# Maxwell molecules: eigenfunctions of the linearised collision operator and transport coefficients

## 1. Premises and conventions

- Dilute classical gas of structureless particles of mass $m$; binary elastic collisions; Boltzmann equation.
- Repulsive pair force $a/r^5$, potential $a/(4r^4)$.
- $f=f_0(1+\varphi)$, with $\varphi$ small and $f_0$ the Maxwellian with density $n$, velocity $\mathbf u$, temperature $T$. Pressure $p=nkT$.
- $\mathbf C=\mathbf c-\mathbf u$, $\mathbf W=\mathbf C\,(m/2kT)^{1/2}$, weight $w=\pi^{-3/2}e^{-W^2}$, $\langle X\rangle=\int wX\,d^3W$.
- $S^{(r)}_{\alpha}(x)$ is the Sonine polynomial, equal to the associated Laguerre polynomial $L_r^{(\alpha)}(x)$.
- Primes denote values after a collision, subscript 1 the partner.

The collision term is $-f_0L\varphi$, where
$$L\varphi=n\int d^3W_1\,w(W_1)\int g\,b\,db\,d\varepsilon\,(\varphi+\varphi_1-\varphi'-\varphi_1').$$
Here $g$ is the relative speed, $b$ the impact parameter and $\varepsilon$ the azimuth.

## 2. The collision rate does not depend on $g$

The reduced mass is $m/2$. With $v=b/r$, conservation of energy and angular momentum gives the deflection angle
$$\chi=\pi-2\theta_0,\qquad \theta_0=\int_0^{v_{\max}}\frac{dv}{\sqrt{1-v^2-v^4/(2\beta^4)}},\qquad \beta=b\left(\frac{mg^2}{2a}\right)^{1/4}.$$
Here $v_{\max}$ is the positive zero of the radicand. So $\chi$ depends on $\beta$ alone, and at fixed $g$
$$g\,b\,db=\sqrt{2a/m}\;\beta\,d\beta .$$

Factor the radicand as $A(P^2-v^2)(Q^2+v^2)$, with $A=1/(2\beta^4)$, and put $v=P\cos t$. This gives
$$\theta_0=\sqrt\eta\;\mathcal K\!\left(\frac{1-\eta}{2}\right),\quad \eta=\frac{\beta^2}{\sqrt{\beta^4+2}},\quad \mathcal K(x)=\int_0^{\pi/2}\frac{dt}{\sqrt{1-x\sin^2t}} .$$
For large $\beta$, $\eta\simeq1-\beta^{-4}$ and $\chi\simeq 3\pi/(8\beta^4)$.

Cut the integral off at finite $\beta$ for now, so that each term of $L$ is finite.

## 3. Action of $L$ on a generating function

Take $E_{\mathbf q}(\mathbf W)=e^{2\mathbf q\cdot\mathbf W-q^2}$. Let $\mathbf h=\mathbf W-\mathbf W_1$. Then
$$\mathbf W'=\tfrac12(\mathbf W+\mathbf W_1+\mathbf h'),\qquad |\mathbf h'|=|\mathbf h|.$$

**Exchange step.** With $\varepsilon$ measured from the plane of $\mathbf q$ and $\mathbf h$,
$$\mathbf q\cdot\mathbf h'=\cos\chi\;\mathbf q\cdot\mathbf h+\sin\chi\,|\mathbf q\times\mathbf h|\cos\varepsilon .$$
This is symmetric in $\mathbf q$ and $\mathbf h$. Under the $\varepsilon$ average, $e^{\mathbf q\cdot\mathbf h'}$ can therefore be replaced by $e^{\mathbf q'\cdot\mathbf h}$, where $\mathbf q'$ is $\mathbf q$ turned through $\chi$ at azimuth $\varepsilon$.

**Gaussian step.** The exponent of $E_{\mathbf q}(\mathbf W')$ becomes
$$(\mathbf q+\mathbf q')\cdot\mathbf W+(\mathbf q-\mathbf q')\cdot\mathbf W_1-q^2 .$$
Averaging over $\mathbf W_1$ with weight $w$ yields the factor $e^{|\mathbf q-\mathbf q'|^2/4}$. Define
$$\mathbf s_\pm=\tfrac12(\mathbf q\pm\mathbf q'),\qquad s_+^2+s_-^2=q^2 .$$
The result is $E_{\mathbf s_+}(\mathbf W)$. For $\mathbf W_1'$ the sign of $\mathbf h'$ changes, which gives $E_{\mathbf s_-}(\mathbf W)$. The term $E_{\mathbf q}(\mathbf W_1)$ averages to 1. Hence
$$LE_{\mathbf q}=n\sqrt{\tfrac{2a}{m}}\int\beta\,d\beta\,d\varepsilon\,\left[E_{\mathbf q}+1-E_{\mathbf s_+}-E_{\mathbf s_-}\right].$$

## 4. Eigenfunctions and eigenvalues

The plane-wave expansion and the Laguerre generating function give
$$E_{\mathbf q}=\sum_{rlm}\frac{2\pi^{3/2}(-1)^r}{\Gamma(r+l+\frac32)}\,q^{2r+l}\,Y_{lm}^*(\hat{\mathbf q})\,\psi_{rlm},\qquad
\psi_{rlm}=S^{(r)}_{l+1/2}(W^2)\,W^l\,Y_{lm}(\hat{\mathbf W}).$$

The geometry of $\mathbf s_\pm$ is:

| vector | length | cosine of angle to $\mathbf q$ |
|---|---|---|
| $\mathbf s_+$ | $q\cos(\chi/2)$ | $\cos(\chi/2)$ |
| $\mathbf s_-$ | $q\sin(\chi/2)$ | $\sin(\chi/2)$ |

By the addition theorem, averaging $Y^*_{lm}(\hat{\mathbf s})$ over azimuth about $\mathbf q$ gives $P_l(\hat{\mathbf s}\cdot\hat{\mathbf q})\,Y^*_{lm}(\hat{\mathbf q})$. Compare coefficients of $q^{2r+l}Y^*_{lm}(\hat{\mathbf q})$, writing $C_\chi=\cos(\chi/2)$ and $S_\chi=\sin(\chi/2)$:
$$L\psi_{rlm}=\lambda_{rl}\psi_{rlm},$$
$$\lambda_{rl}=2\pi n\sqrt{\tfrac{2a}{m}}\int_0^\infty\!\beta\,d\beta\left[1+\delta_{r0}\delta_{l0}-C_\chi^{2r+l}P_l(C_\chi)-S_\chi^{2r+l}P_l(S_\chi)\right].$$

**Removing the cut-off.** The bracket is $O(\chi^2)$ at small $\chi$, so the integrand falls as $\beta^{-7}$ and the integral converges.

**Completeness.** The $\psi_{rlm}$ are orthogonal under $w$ and span all polynomials, which are dense in the space weighted by $w$. They therefore diagonalise $L$.

**Signs.** $\lambda_{00}=\lambda_{01}=\lambda_{10}=0$: number, momentum and energy. For $2r+l>2$, $|P_l|\le1$ makes the bracket at least $1-C_\chi^{2r+l}-S_\chi^{2r+l}$, which is positive for $0<\chi<\pi$. The remaining case is $\lambda_{02}$.

**The two transport eigenvalues.**

- $r=0,\ l=2$: bracket $=\tfrac32(1-C_\chi^4-S_\chi^4)=3C_\chi^2S_\chi^2=\tfrac34\sin^2\chi$.
- $r=1,\ l=1$: bracket $=1-C_\chi^4-S_\chi^4=\tfrac12\sin^2\chi$.

Therefore
$$\lambda_{02}=\frac{3\pi}{2}\,n\sqrt{\frac{2a}{m}}\,A_2,\qquad \lambda_{11}=\frac23\lambda_{02},\qquad A_2=\int_0^\infty\sin^2\chi\;\beta\,d\beta .$$
Quadrature, with the large-$\beta$ form of $\chi$ used for the far tail, gives $A_2=$ 0.436.

Which collisions determine the two transport eigenvalues? The integrand $\beta\sin^2\chi$ of $A_2$, plotted against $\beta$, contains no parameter of the gas, and the area under it is $A_2$. It is small for nearly head-on and for grazing collisions, and its maximum lies at a somewhat larger $\beta$ than the right-angle deflection marked by the vertical line, because the factor $\beta$ favours wider encounters.

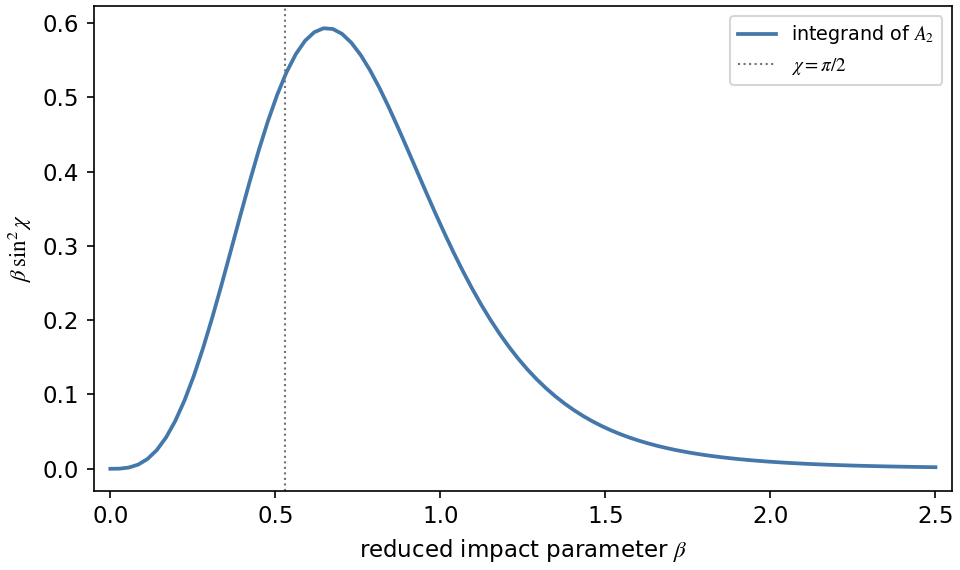

## 5. Relaxation in a uniform gas

Here $\partial_t\varphi=-L\varphi$. Reversibility of collisions and exchange of partners make $L$ symmetric under $w$, so
$$\frac{d}{dt}\langle\psi\varphi\rangle=-\langle\psi L\varphi\rangle=-\langle\varphi L\psi\rangle=-\lambda\langle\psi\varphi\rangle$$
for any real eigenfunction $\psi$.

- The traceless stress is proportional to $\langle W_{\langle i}W_{j\rangle}\varphi\rangle$, where $\langle ij\rangle$ on indices means symmetric and traceless. It decays at rate $\lambda_{02}$.
- Since $\langle\mathbf W\varphi\rangle=0$, the heat flux is proportional to $\langle(W^2-\tfrac52)\mathbf W\varphi\rangle$. It decays at rate $\lambda_{11}$.

## 6. Chapman–Enskog solution

To first order in gradients, $(\partial_t+\mathbf c\cdot\nabla)\ln f_0=-L\varphi$. Use
$$d\ln f_0=d\ln n+(W^2-\tfrac32)\,d\ln T+\frac{m}{kT}\,\mathbf C\cdot d\mathbf u .$$
With $D=\partial_t+\mathbf u\cdot\nabla$, the Euler equations without external force are
$$D\ln n=-\nabla\cdot\mathbf u,\quad D\ln T=-\tfrac23\nabla\cdot\mathbf u,\quad D\mathbf u=-\frac{\nabla p}{mn}.$$
Substitution cancels the density gradient and leaves
$$L\varphi=-(W^2-\tfrac52)\,\mathbf C\cdot\nabla\ln T-2W_{\langle i}W_{j\rangle}\partial_iu_j .$$
Both sources are eigenfunctions, so division by the eigenvalues solves the equation:
$$\varphi=-\frac{(W^2-\frac52)\,\mathbf C\cdot\nabla\ln T}{\lambda_{11}}-\frac{2W_{\langle i}W_{j\rangle}\partial_iu_j}{\lambda_{02}} .$$
The null space of $L$ holds the collision invariants alone. Their coefficients vanish because $n,\mathbf u,T$ are defined by $f$ itself.

Each part is the first term of its Sonine series. Every higher coefficient has zero source and a positive eigenvalue, so it vanishes. **At this order in gradients the first Sonine approximation is exact.**

**Viscosity.** By isotropy one shear flow $u_x(y)$ suffices:
$$P_{xy}=2p\,\langle W_xW_y\varphi\rangle=-\frac{4p}{\lambda_{02}}\langle W_x^2W_y^2\rangle\frac{du_x}{dy}=-\frac{p}{\lambda_{02}}\frac{du_x}{dy},$$
since $\langle W_x^2W_y^2\rangle=\tfrac14$. Hence
$$\boxed{\mu=\frac{p}{\lambda_{02}}=\frac{2kT}{3\pi A_2}\sqrt{\frac{m}{2a}}}$$

**Thermal conductivity.** With $\langle W^2(W^2-\tfrac52)W_z^2\rangle=\tfrac54$, the flux $\tfrac12m\int C^2\mathbf C f\,d^3c$ equals $-\kappa\nabla T$, where
$$\boxed{\kappa=\frac52\,\frac km\,\frac{p}{\lambda_{11}}=\frac{15}{4}\,\frac km\,\mu}$$

**Rates.** The stress relaxes at $p/\mu$, the heat flux at $\tfrac23p/\mu$.

## 7. Illustration: a near-Maxwell model of CO₂

Take structureless particles with the CO₂ mass, 44.01 amu, in a process chamber at 10 Pa and 400 K. Internal energy is left out, so $\kappa$ is translational.

The model viscosity is $\mu=\mu_r(T/T_r)^s$, with assumed exponent $s=$ 0.93 and assumed $\mu_r=$ 1.5 × 10⁻⁵ Pa s at the assumed reference temperature $T_r=$ 300 K. Maxwell molecules have $s=1$. The force constant $a$ is therefore fitted to $\mu$ at the working temperature, and the formulas above are applied there.

| quantity | value |
|---|---|
| $\mu$ | 1.96 × 10⁻⁵ Pa s |
| fitted $a$ | 42.8 eV Å⁴ |
| stress relaxation rate $p/\mu$ | 5.10 × 10⁵ s⁻¹ |
| heat-flux relaxation rate $\tfrac23p/\mu$ | 3.40 × 10⁵ s⁻¹ |
| $\kappa$ | 0.0139 W/(m K) |

If $a$ were instead fitted at $T_r$ and kept, $\mu$ would grow as $T$. At 400 K it would exceed the model law by the factor $(T/T_r)^{1-s}$, that is by 2.0 percent.